\section{Alignment error of a phase mark with tilted groove floors}

A wafer alignment mark is a reflection grating of period $p$, etched into one material. Lands and grooves each have the width $p/2$, and the side walls are vertical. The coordinate $x$ runs across the lines, with its origin at the centre of a groove. Within one period the depth below the lands is
\begin{equation}
h(x)=\begin{cases} d+\dfrac{2D}{p}\,x, & |x|<p/4,\\ 0, & p/4<|x|<p/2 .\end{cases}
\label{eq:profile}
\end{equation}
Here $d$ is the mean depth and $D$ is the height difference between the two edges of a groove floor. For $D>0$ the floor is deeper at its $+x$ edge. The condition $|D|<2d$ keeps the whole floor below the lands.

A transparent medium of refractive index $n$ fills the grooves and covers the lands, and its upper surface, if it has one, is flat. Light of vacuum wavelength $\lambda$ arrives at normal incidence. The model is the scalar theory of a thin phase grating, with these premises:
\begin{itemize}
\item Every point of the mark reflects with the same amplitude coefficient $r_0$, and no light returns from below the etched surface.
\item The light that reaches depth $h$ travels the additional vertical path $2h$ in the medium.
\item Shadowing by the walls and repeated reflections are left out.
\end{itemize}
The time factor is $e^{-i\omega t}$, so a longer path adds a positive phase. Two phases describe the groove:
\begin{equation}
\phi=\frac{4\pi n d}{\lambda},\qquad \Delta=\frac{4\pi n D}{\lambda}.
\label{eq:phases}
\end{equation}
The first belongs to the mean depth, and the second is the phase difference across the floor. Throughout, $|\Delta|<\pi$, which means $|D|<\lambda/(4n)$.

\subsection*{Problem 1: Amplitudes of the odd orders}

Write the reflected field, divided by $r_0$ and by the incident amplitude, as $r(x)=\sum_m c_m e^{2\pi i m x/p}$. Find $c_m$ for odd $m$, of either sign.

\paragraph{Solution.} The field is $r=1$ on the lands and $r=e^{i(\phi+2\Delta x/p)}$ in the grooves. With $u=x/p$, the Fourier coefficient is
\begin{equation}
c_m=\int_{1/4}^{3/4}e^{-2\pi i m u}\,du+e^{i\phi}\int_{-1/4}^{1/4}e^{2i(\Delta-\pi m)u}\,du .
\label{eq:fourier}
\end{equation}
Let $\sigma_m=\sin(\pi m/2)$, which is $+1$ or $-1$ for odd $m$. The integral of $e^{-2\pi i m u}$ over a full period vanishes, so the land integral is minus the same integral over the groove:
\begin{equation}
\int_{1/4}^{3/4}e^{-2\pi i m u}\,du=-\frac{\sigma_m}{\pi m}.
\end{equation}
The groove integral is
\begin{equation}
\int_{-1/4}^{1/4}e^{2i(\Delta-\pi m)u}\,du=\frac{\sin[(\Delta-\pi m)/2]}{\Delta-\pi m}=\frac{\sigma_m\cos(\Delta/2)}{\pi m-\Delta}.
\end{equation}
The last step uses $\cos(\pi m/2)=0$ for odd $m$. The sum of both parts is
\begin{equation}
c_m=\frac{\sigma_m}{\pi m}\left(g_m e^{i\phi}-1\right),\qquad g_m=\frac{\pi m\cos(\Delta/2)}{\pi m-\Delta}.
\label{eq:cm}
\end{equation}
The prefactor $\sigma_m/(\pi m)$ has the same value for $m$ and $-m$. The tilt enters through $g_m$, and it makes $g_m$ and $g_{-m}$ different. For a level floor $g_m=g_{-m}=1$, and the two first orders each carry
\begin{equation}
|c_{\pm1}|^2=\frac{4}{\pi^2}\sin^2\frac{\phi}{2}.
\label{eq:level}
\end{equation}

\subsection*{Problem 2: From order phases to a position reading}

A sensor superposes the orders $+m$ and $-m$, with $m$ odd and positive, on one detector. Both orders pass the sensor with equal transmission and equal phase delay. The mark is displaced by $X$ along $x$. Find the detector signal, and the error of the position reading if the sensor is calibrated on a mark with level floors.

\paragraph{Solution.} The displaced mark has the field $r(x-X)$, so its coefficients are $c_{\pm m}e^{\mp 2\pi i m X/p}$. The intensity of the superposition is
\begin{equation}
I(X)=|c_m|^2+|c_{-m}|^2+2|c_m c_{-m}|\cos\!\left(\frac{4\pi m X}{p}-\psi_m\right),
\label{eq:signal}
\end{equation}
with
\begin{equation}
\psi_m=\arg\left(c_m c_{-m}^{*}\right).
\label{eq:psi}
\end{equation}
For level floors $c_m=c_{-m}$. Then $\psi_m=0$, provided that the amplitudes do not vanish, and the cosine has a maximum at $X=0$. The calibrated sensor therefore equates the argument of the cosine with $4\pi m/p$ times the position. On a tilted mark it reads $X+s_m$, where
\begin{equation}
s_m=-\frac{p}{4\pi m}\,\psi_m .
\label{eq:shiftdef}
\end{equation}
The signal has the period $p/(2m)$ in $X$, so $s_m$ is defined up to multiples of this length. The value nearest to zero is taken. The common coefficient $r_0$ multiplies both orders and cancels in $\psi_m$, so the shift does not depend on the reflectance of the etched material.

\subsection*{Problem 3: The shift for a small tilt}

Find $s_m$ to first order in $D$, and state the conditions on $\Delta$.

\paragraph{Solution.} To first order in $\Delta$, $\cos(\Delta/2)=1$ and
\begin{equation}
g_{\pm m}=1\pm\frac{\Delta}{\pi m}.
\end{equation}
Insertion into \eqref{eq:cm} gives
\begin{equation}
c_{\pm m}=\frac{\sigma_m}{\pi m}\left(e^{i\phi}-1\right)\left[1\pm\frac{\Delta}{\pi m}\,\frac{e^{i\phi}}{e^{i\phi}-1}\right].
\label{eq:csmall}
\end{equation}
The fraction in the bracket separates into real and imaginary parts:
\begin{equation}
\frac{e^{i\phi}}{e^{i\phi}-1}=\frac{e^{i\phi/2}}{2i\sin(\phi/2)}=\frac12-\frac{i}{2}\cot\frac{\phi}{2}.
\label{eq:split}
\end{equation}
The imaginary part changes the phases of the two orders by opposite amounts. Their difference is
\begin{equation}
\psi_m=-\frac{\Delta}{\pi m}\cot\frac{\phi}{2}.
\end{equation}
With \eqref{eq:shiftdef} and \eqref{eq:phases} the shift becomes
\begin{equation}
s_m=\frac{p\,\Delta}{4\pi^2m^2}\cot\frac{\phi}{2}=\frac{1}{m^2}\,\frac{n\,p\,D}{\pi\lambda}\cot\frac{2\pi n d}{\lambda}.
\label{eq:sm}
\end{equation}
For the first orders its magnitude is
\begin{equation}
|s_1|=\frac{n\,p\,|D|}{\pi\lambda}\left|\cot\frac{2\pi n d}{\lambda}\right|.
\label{eq:main}
\end{equation}
Two conditions entered. The expansion of $g_{\pm m}$ requires $|\Delta|\ll\pi$. The second term in the bracket of \eqref{eq:csmall} must be small against 1, and since the fraction has the modulus $1/(2|\sin(\phi/2)|)$, this requires $|\Delta|\ll 2\pi m|\sin(\phi/2)|$.

For $0<d<\lambda/(4n)$ the cotangent is positive, and the mark appears displaced toward the deeper side of its grooves. For $\lambda/(4n)<d<\lambda/(2n)$ the cotangent is negative, and the apparent displacement points toward the shallower side.

\subsection*{Problem 4: The first-order shift at any tilt}

Derive $s_1$ for all $|\Delta|<\pi$ without expansion. Evaluate it at the quarter-wave depth $d=\lambda/(4n)$ and at the half-wave depth $d=\lambda/(2n)$.

\paragraph{Solution.} By \eqref{eq:psi} and \eqref{eq:shiftdef}, $4\pi s_1/p$ is the argument of $c_1^{*}c_{-1}$. From \eqref{eq:cm},
\begin{equation}
\pi^2c_1^{*}c_{-1}=1+g_1g_{-1}-(g_1+g_{-1})\cos\phi+i\,(g_1-g_{-1})\sin\phi .
\label{eq:product}
\end{equation}
Let $C=\cos(\Delta/2)$. Multiplication by the positive number $\pi^2-\Delta^2$ leaves the argument unchanged and gives the real part $A$ and the imaginary part $B$:
\begin{align}
A&=\pi^2-\Delta^2+\pi^2C^2-2\pi^2C\cos\phi,\label{eq:A}\\
B&=2\pi\Delta\,C\sin\phi .\label{eq:B}
\end{align}
Hence
\begin{equation}
s_1=\frac{p}{4\pi}\arg(A+iB),
\label{eq:full}
\end{equation}
and for $A>0$ this is $s_1=(p/4\pi)\arctan(B/A)$. For small $\Delta$ the ratio $B/A$ tends to $\Delta\sin\phi/[\pi(1-\cos\phi)]=(\Delta/\pi)\cot(\phi/2)$, in agreement with \eqref{eq:sm}.

At the quarter-wave depth $\phi=\pi$. Then $B=0$ and $A=\pi^2-\Delta^2+\pi^2C^2+2\pi^2C>0$, so $s_1=0$ for every tilt with $|\Delta|<\pi$. By \eqref{eq:level}, this is also a depth at which the first orders of the level mark are strongest.

At the half-wave depth $\phi=2\pi$, and \eqref{eq:cm} gives $c_{\pm1}=(g_{\pm1}-1)/\pi$. Take $0<\Delta<\pi$. The cosine is concave between 0 and $\pi/2$, so it lies above its chord, and $C>1-\Delta/\pi$. This means $g_1>1$. Moreover $C<1+\Delta/\pi$, which means $g_{-1}<1$. The two amplitudes have opposite signs, so $|\psi_1|=\pi$ and $|s_1|=p/4$. For $\Delta<0$ the two orders exchange roles, with the same magnitude of the shift. The divergence of the cotangent in \eqref{eq:main} is thus replaced by a finite shift of a quarter period. The second condition of Problem 3 is violated there, because $\sin(\phi/2)=0$.

\subsection*{Problem 5: Finding the error from the mark's own signals}

Under the small-tilt conditions of Problem 3, (a) express $s_1$ through the imbalance of the first-order intensities, and (b) eliminate the error by combining the position readings $X_1$ and $X_3$ of the first and third orders.

\paragraph{Solution.} (a) The real part $1/2$ in \eqref{eq:split} changes the moduli of the two orders. To first order in $\Delta$,
\begin{equation}
|c_{\pm1}|^2=\frac{4}{\pi^2}\sin^2\frac{\phi}{2}\left(1\pm\frac{\Delta}{\pi}\right).
\end{equation}
The imbalance is therefore
\begin{equation}
b=\frac{|c_1|^2-|c_{-1}|^2}{|c_1|^2+|c_{-1}|^2}=\frac{\Delta}{\pi}=\frac{4nD}{\lambda}.
\label{eq:imbalance}
\end{equation}
It does not contain the mean depth. Comparison with \eqref{eq:sm} gives
\begin{equation}
s_1=\frac{p\,b}{4\pi}\cot\frac{2\pi n d}{\lambda}.
\end{equation}
A measured imbalance, together with known $n$ and $d$, determines both the size and the sign of the shift.

(b) By \eqref{eq:sm}, $s_3=s_1/9$. The readings are $X_1=X+s_1$ and $X_3=X+s_1/9$, so
\begin{equation}
X=\frac{9X_3-X_1}{8}.
\label{eq:twoorders}
\end{equation}
This combination requires neither $d$ nor $n$ nor $D$.

\subsection*{Problem 6: An etched silicon mark}

A mark etched into silicon has the period 16000 nm and the mean groove depth 120 nm. Its groove floors have a height difference of 2 nm. It is read at the vacuum wavelength 633 nm. Find the first-order alignment shift (a) with open grooves, for which the index is assumed to be 1, and (b) after the mark is covered by a transparent film with a flat top and an assumed index of 1.6. (c) Find the shift that remains with open grooves if the mark is instead etched to the quarter-wave depth with a depth error of 5 nm and the same floor tilt.

\paragraph{Solution.} Lands and floors are of the same silicon, so $r_0$ is common to both and cancels, as shown in Problem 2. No optical constant of silicon is needed. The period exceeds three wavelengths, so the first and third orders propagate in the open space above the mark.

(a) and (b) Equations \eqref{eq:sm} and \eqref{eq:imbalance} give the following values for the model mark:
\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & open grooves & covered mark\\
\hline
quarter-wave depth $\lambda/(4n)$ (nm) & 158 & 98.9\\
$2\pi nd/\lambda$ (rad) & 1.19 & 1.91\\
$\cot(2\pi nd/\lambda)$ & 0.399 & −0.348\\
first-order shift $s_1$ (nm) & 6.42 & −8.96\\
third-order shift $s_3$ (nm) & 0.713 & −0.996\\
imbalance $b$ (\%) & 1.26 & 2.02\\
\hline
\end{tabular}
\end{center}
The groove depth lies below the quarter-wave depth for open grooves and above it for the covered mark. The cotangent therefore changes sign, and so does the alignment shift. The film moves the first-order reading of the unchanged mark by 15.4 nm.

The expression \eqref{eq:full}, which involves no expansion in the tilt, gives 6.421 nm for the open grooves and −8.964 nm for the covered mark. Both agree with the linear result to better than a tenth of a percent.

Each curve falls through zero at its own quarter-wave depth, 158 nm for the open grooves and 98.9 nm for the covered mark. The curves show the first-order shift \eqref{eq:sm} against the mean groove depth, with the period 16000 nm, the floor height difference 2 nm and the wavelength 633 nm held fixed. At the depth of the mark, 120 nm, they lie on opposite sides of zero.

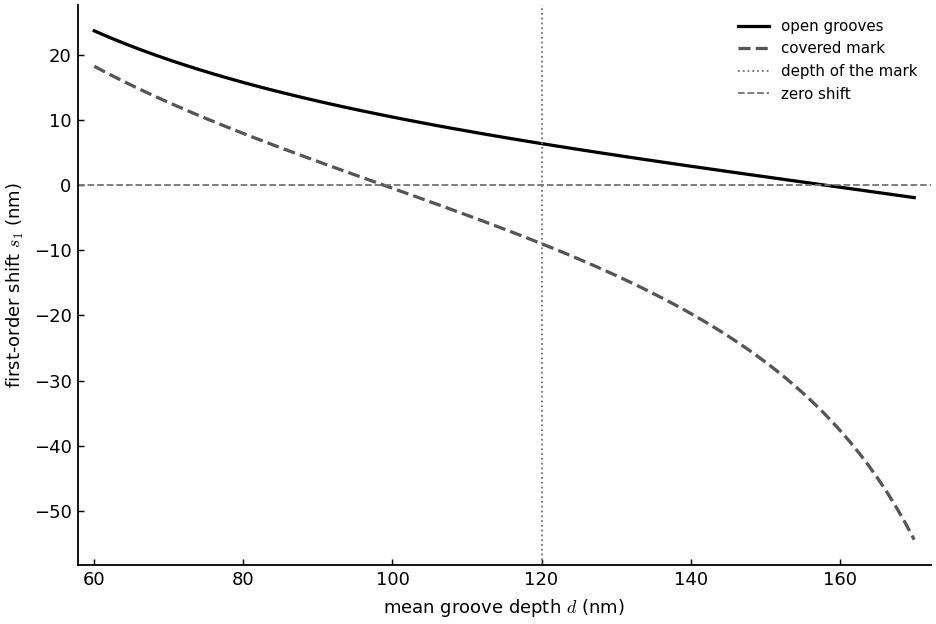

(c) Let the depth be $d=\lambda/(4n)+\varepsilon$. Since $\cot(\pi/2+y)=-\tan y$, equation \eqref{eq:sm} becomes
\begin{equation}
s_1=-\frac{n\,p\,D}{\pi\lambda}\tan\frac{2\pi n\varepsilon}{\lambda}.
\label{eq:residual}
\end{equation}
With open grooves the quarter-wave depth is 158 nm. A depth error of 5 nm, of either sign, leaves a shift of magnitude 0.799 nm, compared with 6.42 nm at the original depth. The change of etch depth thus reduces the alignment error by a factor of 8.03 although the floors are as tilted as before.